Sidewall film built by resputtering the bottom of a trench

I want the rate at which atoms knocked out of a trench bottom build up a film on the sidewalls: first at each height, then as a mean over the wall. I finish with an aluminium film under argon ions.

1. Premises and conventions

The trench has a rectangular cross-section of width w and depth H, and it is infinitely long. Its aspect ratio is A = H/w. I put x across the trench, y upward from the bottom and z along the trench. The bottom is the strip 0 < x < w at y = 0, the walls stand at x = 0 and x = w, and the opening lies at y = H.

I assume the following.

(a) Ions arrive vertically, with the uniform flux J per unit area of the bottom. They travel parallel to the walls, so the walls receive no ions.
(b) Each ion ejects Y atoms on average, and no other source supplies atoms.
(c) The ejected atoms follow a cosine law: the number leaving per unit area, time and solid angle is proportional to cos θ, with θ measured from the vertical.
(d) The atoms fly straight, without collisions, and stick where they first hit a wall.
(e) The cross-section keeps its initial shape in the calculation of the fluxes.

The cosine law needs its prefactor. Over the upper hemisphere

∫ cos θ dΩ = 2π ∫₀^{π/2} cos θ sin θ dθ = π.

The total emission per unit area must be JY, so the emission per unit solid angle is (JY/π) cos θ.

2. Transfer from a bottom element to a wall element

I take a wall element at (0, y, 0), with 0 < y < H, and a bottom element dx dz at (x, 0, z). Their separation r obeys r² = x² + y² + z². The trench interior is convex, so the straight line between them is unobstructed.

The line rises by y over its length r, so the emission angle has cos θ = y/r. The wall normal points along x, so the arrival angle ψ, measured from that normal, has cos ψ = x/r. A unit area of wall therefore subtends the solid angle cos ψ/r² = x/r³ at the bottom element.

Multiplying emission by solid angle gives the contribution to the wall flux Γ, in atoms per unit wall area and time:

dΓ = (JY/π)(y/r)(x/r³) dx dz = (JY/π) xy/(x² + y² + z²)² dx dz.

3. Integration along the trench

Let ρ² = x² + y². I substitute z = ρ tan φ, so that dz = ρ dφ/cos² φ and ρ² + z² = ρ²/cos² φ. Then

∫_{−∞}^{∞} dz/(ρ² + z²)² = (1/ρ³) ∫_{−π/2}^{π/2} cos² φ dφ = π/(2ρ³).

The factor π cancels the one from the cosine law, which leaves

Γ(y) = (JY/2) ∫₀^w xy/(x² + y²)^{3/2} dx.

4. Integration across the bottom

Since d/dx [−(x² + y²)^{−1/2}] = x/(x² + y²)^{3/2}, the integral equals

y [1/y − 1/√(y² + w²)] = 1 − y/√(y² + w²).

So the wall receives

Γ(y) = (JY/2) [1 − y/√(y² + w²)].

The opposite wall receives the same flux at the same height, by reflection about x = w/2.

Two limits follow. As y → 0 from above, Γ → JY/2. For y ≫ w, expanding 1/√(1 + w²/y²) gives Γ ≈ JYw²/(4y²). The slope is

dΓ/dy = −(JY/2) w²/(y² + w²)^{3/2} < 0,

so the film is thickest at the foot of the wall and thins steadily upward.

5. Mean over the wall

An antiderivative of y/√(y² + w²) is √(y² + w²). Hence

Γ_mean = (1/H) ∫₀^H Γ(y) dy
= (JY/2) [H − √(H² + w²) + w]/H.

I divide numerator and denominator by w and define G(A) as the mean wall flux in units of JY:

Γ_mean = JY G(A), with G(A) = ½ [1 + A − √(1 + A²)]/A.

For A → 0 the root tends to 1 with no term linear in A, so G → 1/2, in agreement with the flux at the foot. For A → ∞, √(1 + A²) − A = 1/[√(1 + A²) + A] → 0, so AG → 1/2. Per unit trench length a wall collects HΓ_mean, while the bottom emits JYw. The ratio of these is AG, so in the deep limit each wall collects half of the ejected atoms.

6. Check by counting the escaping atoms

I can compute the escaping fraction without using the wall result. Consider an atom emitted at x towards the opening at x′, and let s = x′ − x. Both direction cosines are now H/r, with r² = s² + H² + z². The probability per unit area of opening is H²/(πr⁴). Integrating over z with the result of section 3 gives

H²/[2(s² + H²)^{3/2}]

per unit s. Its antiderivative is s/[2√(s² + H²)]. The opening runs from s = −x to s = w − x, so an atom from x escapes with probability

p(x) = ½ [x/√(x² + H²) + (w − x)/√((w − x)² + H²)].

The two terms have equal averages over the bottom, as the exchange x → w − x shows. The escaping fraction is therefore

E = (1/w) ∫₀^w x/√(x² + H²) dx = [√(w² + H²) − H]/w = √(1 + A²) − A.

The two walls together take twice the fraction AG, which is B = 1 + A − √(1 + A²). Hence B + E = 1, so every ejected atom is accounted for.

7. From flux to thickness

I now add one premise: the wall film has the same atomic density n as the film removed from the bottom. After a time t the bottom has lost the thickness d = JYt/n. The wall film, measured along the wall normal, has the thickness

h(y) = Γ(y)t/n = (d/2) [1 − y/√(y² + w²)],

and its mean is h_mean = dG(A). Once d is fixed, J, Y and n have dropped out.

I can also find the height y* at which the local thickness equals the mean. Let u = y*/w and S = √(1 + A²). Equating h(y*) to h_mean gives

u/√(1 + u²) = (S − 1)/A.

Since A² = (S − 1)(S + 1), the square of the right side is (S − 1)/(S + 1). Solving u²/(1 + u²) = (S − 1)/(S + 1) gives u² = (S − 1)/2, and so

y* = w √{[√(1 + A²) − 1]/2}.

There is one such height because h decreases strictly with y.

8. Illustration: aluminium resputtered by argon ions

I take an Al film on the trench bottom, with the given yield Y = 0.7 and aspect ratio A = 1.5. The other given conditions are w = 400 nm, J = 10¹⁵ ions per cm² per second and a removed thickness d = 10 nm. The depth is then H = 600 nm. I assume that the bottom film is thicker than d, so that the ions strike Al throughout.

The geometric factor is G = 0.232. The mean arrival rate on a wall is

Γ_mean = JYG = 1.63 × 10¹⁴ atoms per cm² per second.

The thickness results are:

Limit at the foot, y → 0: 5 nm
Mean over the wall: 2.32 nm
Top edge, y = H: 0.840 nm

The local thickness equals the mean at y* = 253 nm above the bottom. Each wall collects 34.9 % of the ejected atoms, and 30.3 % leave through the opening.

Height y above the bottom runs from the foot of the wall to its top edge at 600 nm in the plot of the local film thickness h(y), with w = 400 nm and d = 10 nm held fixed. The film thins steadily upward and crosses its mean thickness, the horizontal line, at y*, the vertical line. Below this height the film is thicker than the mean, and above it thinner.

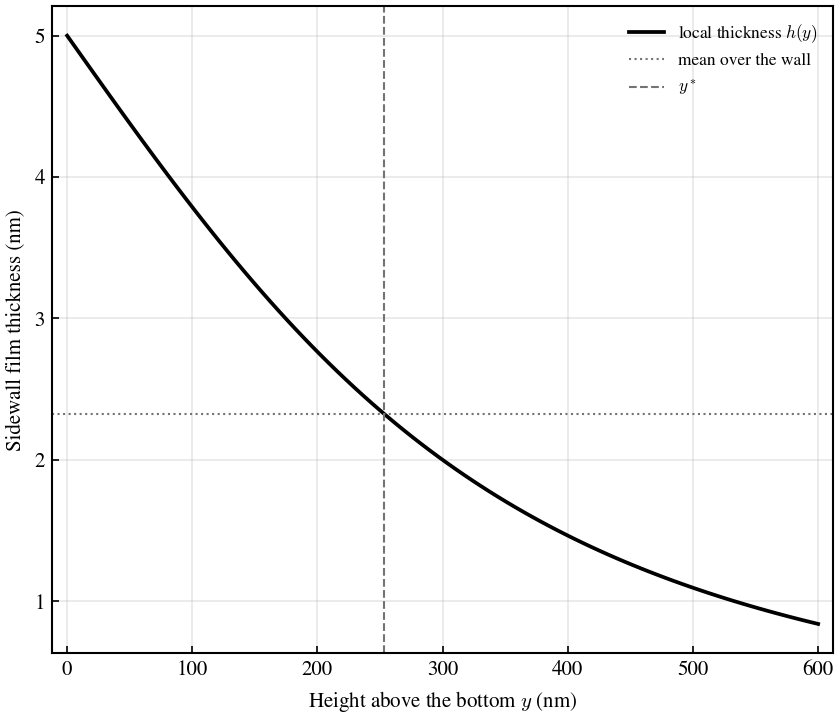

Per unit trench length, the two wall films have a total cross-sectional area of 2790 nm², out of the removed area wd = 4000 nm². The difference, 1210 nm², is the area equivalent of the escaped atoms, Ewd. Under the stated premises, removing 10 nm of Al from the bottom thus builds a sidewall film with a mean thickness of 2.32 nm.